\section*{Question: Where does the rigidity threshold lie when some atoms have a single bond?}

I am counting bond constraints for a model of an amorphous iodine-doped Ge--Sb--Te memory film. Its composition is $(\mathrm{Ge_{2/9}Sb_{2/9}Te_{5/9}})_{1-f_1}\mathrm{I}_{f_1}$ with an iodine atomic fraction $f_1=0.18$. I assume the coordination numbers 4 for Ge, 3 for Sb, 2 for Te and 1 for I, and I assume that they do not change when iodine is added.

With $r/2$ stretching and $2r-3$ bending constraints per atom, a network without singly bonded atoms has its mean-field threshold at the mean coordination $\bar r=2.4$. Does this value still hold with iodine present, and on which side of the threshold is my film?

\section*{Answer}

The threshold moves. If a fraction $f_1$ of all atoms is onefold coordinated, it lies at
\begin{equation}
\bar r_c=\frac{12}{5}-\frac{2}{5}f_1 ,
\label{eq:result}
\end{equation}
where $\bar r$ is the mean over all atoms, iodine included. Your model film is on the rigid side. Using $2r-3$ for iodine as well puts it on the floppy side, and the place where that count breaks shows where the shift comes from.

\subsection*{Conventions}

Let $x_r$ be the fraction of atoms with $r$ bonds, so that
\begin{equation}
\sum_{r\ge1}x_r=1,\qquad \bar r=\sum_{r\ge1}r\,x_r,\qquad x_1=f_1 .
\label{eq:norm}
\end{equation}
There are no unbonded atoms. Bond lengths and bond angles are held fixed, and at every atom with two or more bonds the bond directions do not all lie on one line. Each bond length is one constraint shared by two atoms, which gives $r/2$ stretching constraints per atom. Write $b_r$ for the number of bending constraints at an atom with $r$ bonds. The number of constraints per atom is then
\begin{equation}
n_c=\sum_{r\ge1}x_r\left(\frac r2+b_r\right).
\label{eq:nc}
\end{equation}
Each atom has three coordinates. The mean-field threshold is defined by $n_c=3$. For $n_c<3$ the network is called floppy, with $3-n_c$ unconstrained motions per atom in this count. For $n_c>3$ it is called rigid, with more constraints than coordinates.

\subsection*{A wrong attempt: the threshold stays where it was}

\textbf{This derivation is wrong, and so is its answer.} It takes the bending rule for every atom, iodine included:
\begin{equation}
b_r=2r-3\quad\text{for all } r\ge1
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Inserting this in \eqref{eq:nc} and using \eqref{eq:norm} gives
\begin{equation}
n_c^{\rm wrong}=\sum_{r\ge1}x_r\left(\frac{5r}{2}-3\right)=\frac52\,\bar r-3 .
\label{eq:ncwrong}
\end{equation}
Setting this equal to 3 yields
\begin{equation}
\bar r_c^{\rm wrong}=\frac{12}{5},
\label{eq:rcwrong}
\end{equation}
whatever the value of $f_1$. The film has $\bar r=2.367$, which is below $2.4$, so the attempt concludes that the film is floppy.

\subsection*{The symptom}

Apply the same rule to the smallest object made of singly bonded atoms, two atoms joined by one bond. They have six coordinates. The bond supplies one stretching constraint, and \eqref{eq:slip} supplies $-1$ bending constraint at each end. The total is
\begin{equation}
1+2\,(-1)=-1 ,
\end{equation}
which leaves $6-(-1)=7$ independent unconstrained motions. Six coordinates cannot carry seven independent motions. A constraint can remove a motion or be redundant, but it cannot create one, so a negative number of constraints signals a miscount.

\subsection*{The faulty line}

The faulty line is \eqref{eq:slip}, at $r=1$. To see why, derive the bending rule instead of quoting it.

An atom with $r$ bonds has $r$ bond directions, given by unit vectors $\mathbf n_1,\dots,\mathbf n_r$. Each direction needs two angles, so the bundle has $2r$ angular parameters. Turning the bundle as a whole changes no bond angle. The number of bending constraints is therefore $2r$ minus the number of independent rotations that actually move the bundle.

A small rotation $\boldsymbol\omega$ changes $\mathbf n_i$ by $\boldsymbol\omega\times\mathbf n_i$. The summed squared change is
\begin{equation}
\sum_{i=1}^{r}|\boldsymbol\omega\times\mathbf n_i|^2
=\boldsymbol\omega^{\mathsf T}G\,\boldsymbol\omega,
\qquad
G=\sum_{i=1}^{r}\left(\mathbf 1-\mathbf n_i\mathbf n_i^{\mathsf T}\right),
\label{eq:G}
\end{equation}
so the number to subtract is the rank of $G$:
\begin{equation}
b_r=2r-\operatorname{rank}G .
\label{eq:brank}
\end{equation}

For two directions at an angle $\theta$,
\begin{equation}
\det G=2\sin^2\theta .
\label{eq:det}
\end{equation}
This is nonzero when the two directions are not collinear, so the rank is 3. Further bonds add positive semidefinite terms to $G$ and cannot lower its rank. Hence $b_r=2r-3$ for $r\ge2$.

For a single direction, $G=\mathbf 1-\mathbf n\mathbf n^{\mathsf T}$ has the eigenvalues 0, 1 and 1. The zero belongs to the rotation about the bond itself, which leaves the bond direction where it is. The rank is 2, and
\begin{equation}
b_1=2-2=0 .
\label{eq:b1}
\end{equation}
The slip subtracts a third rotation that does not move the bundle. This agrees with the plain geometric statement that one bond forms no angle at its atom.

\subsection*{The mended derivation}

Use $b_1=0$ and $b_r=2r-3$ for $r\ge2$ in \eqref{eq:nc}:
\begin{equation}
n_c=\frac{f_1}{2}+\sum_{r\ge2}x_r\left(\frac{5r}{2}-3\right).
\end{equation}
Extend the sum to $r=1$ by adding and subtracting the missing term, which is $f_1\left(\frac52-3\right)=-\frac12f_1$:
\begin{equation}
n_c=\frac{f_1}{2}+\frac{f_1}{2}+\sum_{r\ge1}x_r\left(\frac{5r}{2}-3\right)
=\frac52\,\bar r-3+f_1 .
\label{eq:ncright}
\end{equation}
Compared with \eqref{eq:ncwrong}, each onefold atom has regained the one constraint that the slip took away. The condition $n_c=3$ now reads
\begin{equation}
\frac52\,\bar r_c=6-f_1 ,
\end{equation}
and dividing by $\frac52$ gives \eqref{eq:result}.

\subsection*{Two checks}

\textbf{A small cluster.} Take one fourfold atom with four onefold neighbours at the corners of a regular tetrahedron. Measured from the central atom, the neighbours have twelve coordinates. Let $\mathbf d_i$ be the displacement of neighbour $i$. To first order, fixed lengths and angles require
\begin{equation}
\mathbf n_i\cdot\mathbf d_i=0,\qquad
\mathbf n_i\cdot\mathbf d_j+\mathbf n_j\cdot\mathbf d_i=0\quad(i<j).
\end{equation}
These are ten linear equations. Let $C$ be their coefficient matrix. Diagonalising $C^{\mathsf T}C$ gives three zero eigenvalues, which are the three rotations of the cluster. The mended rule predicts this: four stretching and five bending constraints leave $12-9=3$ motions. The wrong rule subtracts one constraint for each of the four outer atoms and leaves $12-5=7$, four motions too many.

\textbf{Removing the onefold atoms.} Suppose that every onefold atom sits on a host that keeps at least two non-collinear bonds after all onefold atoms have been removed. Taking away one onefold atom removes three coordinates. It also removes one stretching constraint and two bending constraints at the host, because $2r-3$ falls by 2 when $r$ falls by 1. The balance of coordinates and constraints is unchanged.

What remains is a network with $r\ge2$ throughout, whose threshold is $\frac{12}{5}$. Each removed bond had two ends, so the mean coordination of the remainder is
\begin{equation}
\bar r'=\frac{\bar r-2f_1}{1-f_1}.
\end{equation}
Setting $\bar r'=\frac{12}{5}$ gives $\bar r=\frac{12}{5}(1-f_1)+2f_1=\frac{12}{5}-\frac25f_1$, the same threshold as before.

\subsection*{Size of the error in the film}

With your assumed coordination numbers, the constraints per atom are:

\begin{center}
\begin{tabular}{lcccc}
Atom & $r$ & stretching & bending & total\\
\hline
Ge & 4 & 2 & 5 & 7\\
Sb & 3 & 3/2 & 3 & 9/2\\
Te & 2 & 1 & 1 & 2\\
I & 1 & 1/2 & 0 & 1/2
\end{tabular}
\end{center}

The undoped model film, $\mathrm{Ge_2Sb_2Te_5}$ with nine atoms per formula unit, has
\begin{equation}
n_0=\frac{2\cdot7+2\cdot\frac92+5\cdot2}{9}=\frac{11}{3}
\end{equation}
constraints per atom. Iodine dilutes this number and brings its own half constraint:
\begin{equation}
n_c=(1-f_1)\,n_0+\frac{f_1}{2}.
\label{eq:film}
\end{equation}
The slip replaces $+\frac12f_1$ by $-\frac12f_1$. At $f_1=0.18$ the two counts compare as follows:

\begin{center}
\begin{tabular}{lcc}
Quantity & mended & wrong\\
\hline
constraints per atom $n_c$ & 3.097 & 2.917\\
threshold $\bar r_c$ & 2.328 & 2.400\\
film $\bar r$ & 2.367 & 2.367\\
verdict & rigid & floppy
\end{tabular}
\end{center}

The wrong count misses $f_1=0.18$ constraints per atom and places the threshold too high by $\frac25f_1=0.072$. The film's mean coordination lies between the two thresholds, so the slip reverses the verdict.

The error also shows in the iodine fraction at which the model film crosses the threshold. Setting \eqref{eq:film} equal to 3, and doing the same with the wrong sign, gives
\begin{equation}
f_1^{*}=\frac{n_0-3}{n_0-\frac12}=0.211,
\qquad
f_1^{*,\rm wrong}=\frac{n_0-3}{n_0+\frac12}=0.160.
\end{equation}
The relative shortfall is
\begin{equation}
\frac{f_1^{*}-f_1^{*,\rm wrong}}{f_1^{*}}=\frac{1}{n_0+\frac12},
\end{equation}
or 24\,\%. For every iodine fraction between these two crossings, the wrong rule calls a rigid model film floppy. Your film, at $f_1=0.18$, is one of them.

As iodine is added, the film's mean coordination falls through the wrong threshold first and reaches the mended one only later, and your film lies between the two crossings. The plot shows $\bar r$ of the model film and both thresholds against $f_1$, with the coordination numbers held at 4 for Ge, 3 for Sb, 2 for Te and 1 for I and the Ge:Sb:Te ratio fixed at 2:2:5.

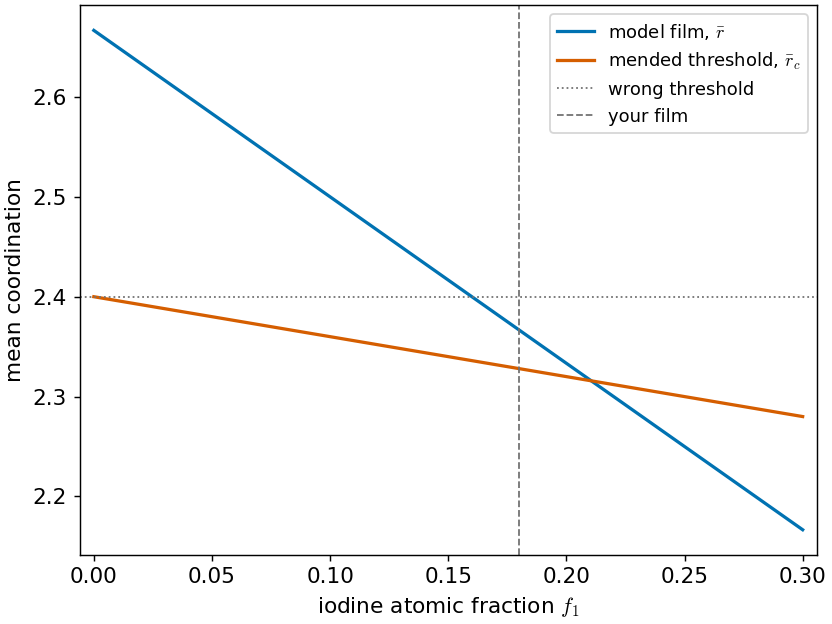

